## Appendix: First-order energy of a dilute two-component Fermi gas and the mean-field Stoner point

### 1. Premises and conventions

A gas of $N=N_\uparrow+N_\downarrow$ fermions of mass $m$ fills a cube of volume $V$ with periodic boundary conditions. The labels $\uparrow$ and $\downarrow$ denote two internal states, and both populations are conserved. The derivation rests on these premises.

1. The temperature is zero, and the limit $N\to\infty$ is taken at fixed densities $n_\sigma=N_\sigma/V$, with $n=n_\uparrow+n_\downarrow$.
2. The interaction has a short range $r_0$ and is described at low energy by the s-wave scattering length $a$, with $k_F r_0\ll1$ and $k_F|a|\ll1$.
3. It is represented by a contact potential $g\,\delta(\mathbf r_1-\mathbf r_2)$ that is used to first order. The coupling $g$ is fixed by the energy of one pair.
4. The reference state is the normal state: one filled Fermi sphere per component. Pairing is not included.

A positive $a$ means repulsion in the convention used here: at small relative wave number $k$, the s-wave phase shift is $\delta(k)=-ka+O(k^3)$.

For equal populations, $n_\uparrow=n_\downarrow=n/2$, the Fermi wave number and Fermi energy of the free gas are

$$k_F=(3\pi^2 n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.$$

These symbols keep this meaning when the interaction is present, and also when the populations differ at the same total density $n$.

### 2. The coupling constant from one pair

Consider one $\uparrow$ and one $\downarrow$ particle. Their relative motion has the reduced mass $m/2$, so a relative wave number $k$ corresponds to the energy $\hbar^2k^2/m$. Confine the relative coordinate to a sphere of radius $R\gg r_0,|a|$, with the wave function vanishing at $r=R$.

Outside the range of the interaction, the s-wave function is $\psi(r)=u(r)/r$ with $u\propto\sin(kr+\delta)$. Without interaction the lowest level has $k=\pi/R$. The level that connects to it obeys $kR+\delta(k)=\pi$. Inserting the phase shift gives

$$k(R-a)=\pi+O(R^{-3}).$$

The energy shift is therefore

$$\Delta E=\frac{\pi^2\hbar^2}{m}\left[\frac1{(R-a)^2}-\frac1{R^2}\right]+O(R^{-5})
=\frac{2\pi^2\hbar^2a}{mR^3}+O(R^{-4}).$$

The contact potential must give the same leading shift at first order. The normalised free state is

$$\psi_0(r)=\frac{1}{\sqrt{2\pi R}}\,\frac{\sin(\pi r/R)}{r},$$

because $4\pi\int_0^R\sin^2(\pi r/R)\,dr=2\pi R$. Its value at the origin follows from $\sin(\pi r/R)/r\to\pi/R$, so $|\psi_0(0)|^2=\pi/(2R^3)$. First-order perturbation theory then gives

$$\Delta E=g|\psi_0(0)|^2=\frac{\pi g}{2R^3}.$$

Equating the two leading shifts yields

$$g=\frac{4\pi\hbar^2a}{m}.$$

The radius has cancelled, so $g$ is a property of the pair and not of the confining sphere.

Two particles in the same internal state have an antisymmetric spatial wave function, which vanishes at $\mathbf r_1=\mathbf r_2$. The contact potential has no matrix element between such states. It therefore acts between opposite labels only.

### 3. First-order energy for arbitrary populations

Let $c_{\mathbf k\sigma}$ annihilate a particle in the plane wave $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with label $\sigma$. The Hamiltonian is

$$H=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\frac gV\sum_{\mathbf k\mathbf k'\mathbf q}
c^\dagger_{\mathbf k+\mathbf q\uparrow}c^\dagger_{\mathbf k'-\mathbf q\downarrow}
c_{\mathbf k'\downarrow}c_{\mathbf k\uparrow}.$$

Choose particle numbers that fill complete shells of plane waves. The two filled Fermi spheres then form the unique lowest state of the kinetic term at given $N_\uparrow$ and $N_\downarrow$, and nondegenerate perturbation theory applies. The first-order energy is the expectation value of $H$ in this state.

**Interaction energy.** Moving $c_{\mathbf k\uparrow}$ to the left past two $\downarrow$ operators produces two sign changes, which cancel. The expectation value then factorises, because the state is a product of a $\uparrow$ sphere and a $\downarrow$ sphere:

$$\langle c^\dagger_{\mathbf k+\mathbf q\uparrow}c_{\mathbf k\uparrow}\rangle
\langle c^\dagger_{\mathbf k'-\mathbf q\downarrow}c_{\mathbf k'\downarrow}\rangle
=\delta_{\mathbf q,0}\,f_{\mathbf k\uparrow}f_{\mathbf k'\downarrow}.$$

Here $f_{\mathbf k\sigma}$ is 1 inside the sphere of component $\sigma$ and 0 outside. No exchange term appears, because $\langle c^\dagger_{\mathbf k\uparrow}c_{\mathbf k'\downarrow}\rangle=0$. The sums over $\mathbf k$ and $\mathbf k'$ count the particles, so

$$E_{\rm int}=\frac gV N_\uparrow N_\downarrow .$$

**Kinetic energy.** Component $\sigma$ fills a sphere of radius $k_\sigma$. Its density is

$$n_\sigma=\int_0^{k_\sigma}\frac{k^2\,dk}{2\pi^2}=\frac{k_\sigma^3}{6\pi^2},$$

and its mean squared wave number is

$$\frac{\int_0^{k_\sigma}k^4\,dk}{\int_0^{k_\sigma}k^2\,dk}=\frac35k_\sigma^2 .$$

With $k_\sigma=(6\pi^2n_\sigma)^{1/3}$, the energy per volume becomes

$$\varepsilon(n_\uparrow,n_\downarrow)=\frac{3\hbar^2}{10m}(6\pi^2)^{2/3}
\left(n_\uparrow^{5/3}+n_\downarrow^{5/3}\right)+g\,n_\uparrow n_\downarrow .$$

### 4. Equal populations: energy and chemical potential

For $n_\uparrow=n_\downarrow=n/2$ the kinetic energy per particle is $\frac35E_F$, and the interaction energy per particle is $gn/4$. Substituting $g$ and $n=k_F^3/(3\pi^2)$ gives

$$\frac{gn}{4}=\frac{\pi\hbar^2a}{m}\,\frac{k_F^3}{3\pi^2}
=\frac{\hbar^2k_F^3a}{3\pi m}=\frac{2}{3\pi}E_Fk_Fa .$$

Dividing by $\frac35E_F$ turns the coefficient into $\frac53\cdot\frac{2}{3\pi}=\frac{10}{9\pi}$. Hence

$$\boxed{\frac EN=\frac35E_F\left[1+\frac{10}{9\pi}k_Fa\right]}$$

to first order in $k_Fa$.

The chemical potential of component $\uparrow$ is $\mu_\uparrow=\partial\varepsilon/\partial n_\uparrow$:

$$\mu_\uparrow=\frac{\hbar^2}{2m}(6\pi^2n_\uparrow)^{2/3}+g\,n_\downarrow .$$

The expression for $\mu_\downarrow$ has the labels exchanged. At equal populations both equal $\mu=E_F+gn/2$. Since $gn/2$ is twice the interaction energy per particle,

$$\boxed{\mu=E_F\left[1+\frac{4}{3\pi}k_Fa\right]}.$$

The factor of two arises because the interaction energy per volume is quadratic in the density.

A further derivative gives the stiffness against a change of total density at equal populations. With $dE_F/dn=2E_F/(3n)$,

$$\frac{d\mu}{dn}=\frac{2E_F}{3n}+\frac g2
=\frac{2E_F}{3n}\left[1+\frac2\pi k_Fa\right].$$

The last step uses $g/2=4E_Fk_Fa/(3\pi n)$. Repulsion stiffens the gas against compression, and attraction softens it.

### 5. Spin susceptibility and the Stoner point

Let $M=n_\uparrow-n_\downarrow$ be the difference of the densities. At fixed $n$, a change $dM$ means $dn_\uparrow=-dn_\downarrow=dM/2$, so

$$d\varepsilon=\mu_\uparrow dn_\uparrow+\mu_\downarrow dn_\downarrow=h\,dM,\qquad
h=\frac{\mu_\uparrow-\mu_\downarrow}{2}.$$

The field conjugate to $M$ is thus half the difference of the chemical potentials. The spin susceptibility is defined as $\chi=(\partial M/\partial h)_n$ at $M=0$. Its inverse is the curvature of the energy:

$$\frac1\chi=\left.\frac{\partial^2\varepsilon}{\partial M^2}\right|_{n,\,M=0}.$$

Introduce the polarisation $\zeta=M/n$ and the abbreviation $x=k_Fa$. Then $n_{\uparrow,\downarrow}=n(1\pm\zeta)/2$ and $n_\uparrow n_\downarrow=n^2(1-\zeta^2)/4$. The energy per volume takes the form $\varepsilon=\frac35nE_F\,F(\zeta)$ with

$$F(\zeta)=\frac{(1+\zeta)^{5/3}+(1-\zeta)^{5/3}}{2}+\frac{10x}{9\pi}(1-\zeta^2).$$

The binomial series of the kinetic part contains even powers only:

$$\frac{(1+\zeta)^{5/3}+(1-\zeta)^{5/3}}{2}=1+\sum_{j\ge1}b_j\zeta^{2j},\qquad
b_j=\binom{5/3}{2j},\quad b_1=\frac59 .$$

To second order in $\zeta$ this gives

$$F(\zeta)=1+\frac{10x}{9\pi}+\frac59\left(1-\frac{2x}{\pi}\right)\zeta^2+O(\zeta^4).$$

The quadratic part of $\varepsilon$ is $\frac13nE_F(1-2x/\pi)\zeta^2$. Setting $\zeta=M/n$ and differentiating twice yields

$$\boxed{\frac1\chi=\frac{2E_F}{3n}\left[1-\frac2\pi k_Fa\right]}.$$

The free gas has $\chi_0=3n/(2E_F)$, so $\chi_0/\chi=1-2k_Fa/\pi$. The same bracket can be written as $1-gD$, where $D=mk_F/(2\pi^2\hbar^2)$ is the free density of states per volume and per component at the Fermi energy. Indeed,

$$gD=\frac{4\pi\hbar^2a}{m}\,\frac{mk_F}{2\pi^2\hbar^2}=\frac{2k_Fa}{\pi}.$$

If the first-order energy is continued to larger $k_Fa$, the inverse susceptibility vanishes at the mean-field Stoner point

$$\boxed{k_Fa=\frac\pi2}.$$

This value exceeds 1 and violates the premise $k_F|a|\ll1$. The Stoner point is therefore a property of the continued mean-field function $F$. The derivation does not establish a transition of the gas itself.

**Behaviour of the mean-field function beyond the point.** Each coefficient $b_j$ is positive. Its numerator is the product of the $2j$ factors $\frac53,\frac23,-\frac13,-\frac43,\dots$, of which $2j-2$ are negative, an even number. The derivative of $F$ is

$$F'(\zeta)=2\zeta\left[\frac59\left(1-\frac{2x}{\pi}\right)+\sum_{j\ge2}j\,b_j\,\zeta^{2j-2}\right].$$

The bracket increases with $|\zeta|$. For $x\le\pi/2$ it is positive at every $\zeta\ne0$, so $\zeta=0$ is the only minimum. For $x$ above $\pi/2$ it is negative at $\zeta=0$, and the minimum moves to a nonzero $|\zeta|$. This value grows continuously from zero and obeys

$$\frac{(1+\zeta)^{2/3}-(1-\zeta)^{2/3}}{\zeta}=\frac{8x}{3\pi}$$

until $|\zeta|=1$ is reached. Setting $\zeta=1$ gives full polarisation at $k_Fa=\frac{3\pi}{8}2^{2/3}$, which is 1.87. For larger $k_Fa$ the minimum stays at $|\zeta|=1$.

The single minimum at $\zeta=0$ gives way to two symmetric minima above the Stoner point, as the curves of $F(\zeta)-F(0)$ show, each at a fixed $k_Fa$. Halfway between the Stoner point and full polarisation, at $k_Fa=$ 1.72, the minima still lie inside the interval; at $k_Fa=$ 1.87 they have reached its ends.

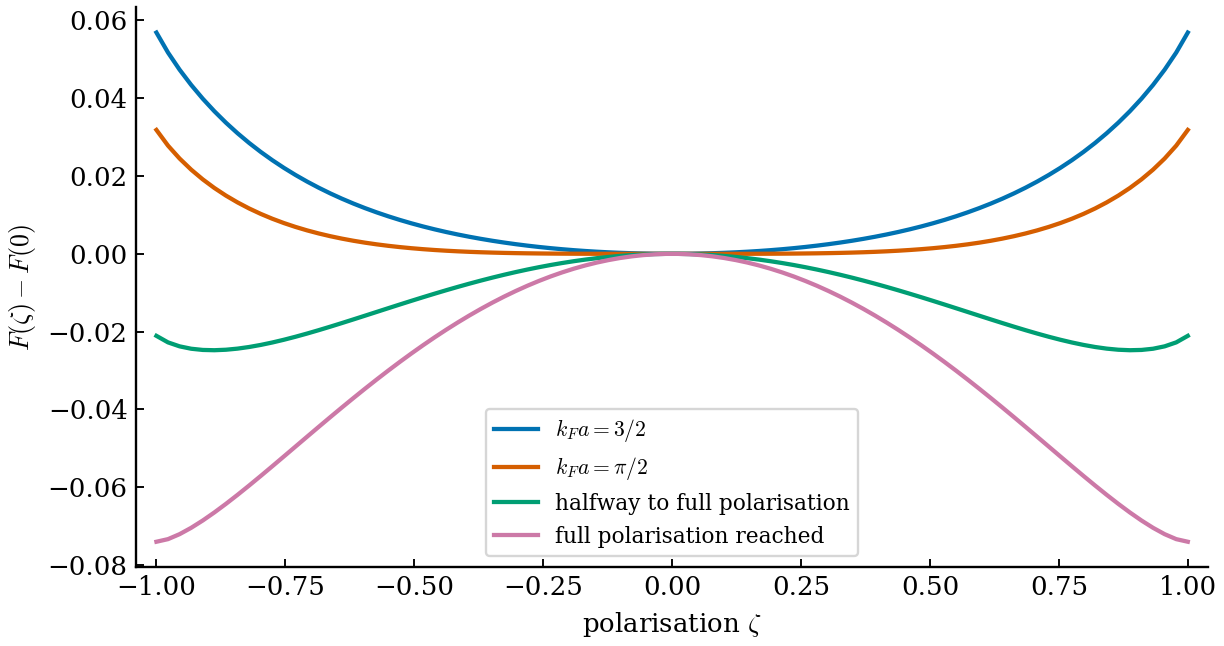

Conserved equal populations do not remove this instability. Two halves of the volume with polarisations $+\zeta$ and $-\zeta$ contain the same total numbers $N_\uparrow=N_\downarrow$. Apart from the interface, their energy is that of $F(\zeta)$, because $F$ is even. When $F(\zeta)<F(0)$, separation into such halves lowers the bulk energy.

### 6. Several components

Let $\nu$ components have equal densities $n_i=n/\nu$ and the same scattering length for every pair of different components. The Fermi wave number is now defined by the density per component, $k_F=(6\pi^2n_i)^{1/3}$, with $E_F=\hbar^2k_F^2/(2m)$. For $\nu=2$ this is the earlier definition.

The argument of Section 3 applies to each pair of components. There are $\nu(\nu-1)/2$ pairs, each with interaction energy $gn_i^2$ per volume. Division by $n=\nu n_i$ gives the interaction energy per particle:

$$\frac{\nu-1}{2}\,g\,n_i=(\nu-1)\frac{2}{3\pi}E_Fk_Fa .$$

Therefore, at given $k_F$,

$$\frac EN=\frac35E_F\left[1+(\nu-1)\frac{10}{9\pi}k_Fa\right],\qquad
\mu=E_F\left[1+(\nu-1)\frac{4}{3\pi}k_Fa\right].$$

The second formula follows because each particle feels the mean field $gn_i$ of each of the other $\nu-1$ components.

The factor $\nu-1$ does not carry over to the spin response. The second derivatives of the energy per volume at equal densities are

$$\frac{\partial^2\varepsilon}{\partial n_i\partial n_j}
=\frac{2E_F}{3n_i}\left[\delta_{ij}+\frac{2k_Fa}{\pi}(1-\delta_{ij})\right].$$

For density changes with $\sum_i\delta n_i=0$, the bracketed matrix has the eigenvalue $1-2k_Fa/\pi$, which is independent of $\nu$. For equal changes of all densities, it has the eigenvalue $1+(\nu-1)2k_Fa/\pi$. The curvature against a redistribution among the components thus vanishes at $k_Fa=\pi/2$ for every $\nu\ge2$.

### 7. Numerical illustration

Consider a model of a uniform gas of $^6$Li atoms with mass 6.015 amu. The atoms equally populate the two lowest hyperfine states in a magnetic field of 300 G. The scattering length is assumed to be negative with magnitude 290 $a_0$, where $a_0$ is the Bohr radius, and the total density is assumed to be 10¹³ cm$^{-3}$. With both populations fixed, the Zeeman energies add a constant, which is omitted.

The scattering length is $a=$ −15.3 nm, and the free-gas quantities are

- $k_F=$ 6.67 × 10⁴ cm$^{-1}$,
- $E_F/k_B=$ 1.79 × 10⁻⁶ K,
- $k_Fa=$ −0.102.

The magnitude of $k_Fa$ is below $1/5$. The formulas of Sections 4 and 5 give the following values for the model.

| Quantity | Free gas | First order in $k_Fa$ |
|---|---|---|
| $E/(Nk_B)$ in K | 1.07 × 10⁻⁶ | 1.04 × 10⁻⁶ |
| $\mu/k_B$ in K | 1.79 × 10⁻⁶ | 1.71 × 10⁻⁶ |
| $\chi_0/\chi$ | 1 | 1.07 |

The attraction lowers the energy per particle by 3.62 percent and the chemical potential by 4.34 percent. The inverse spin susceptibility rises by 6.51 percent, because a polarised gas has fewer attracting pairs. For negative $a$ the factor $1-2k_Fa/\pi$ exceeds 1 at every density, so this model has no mean-field Stoner point.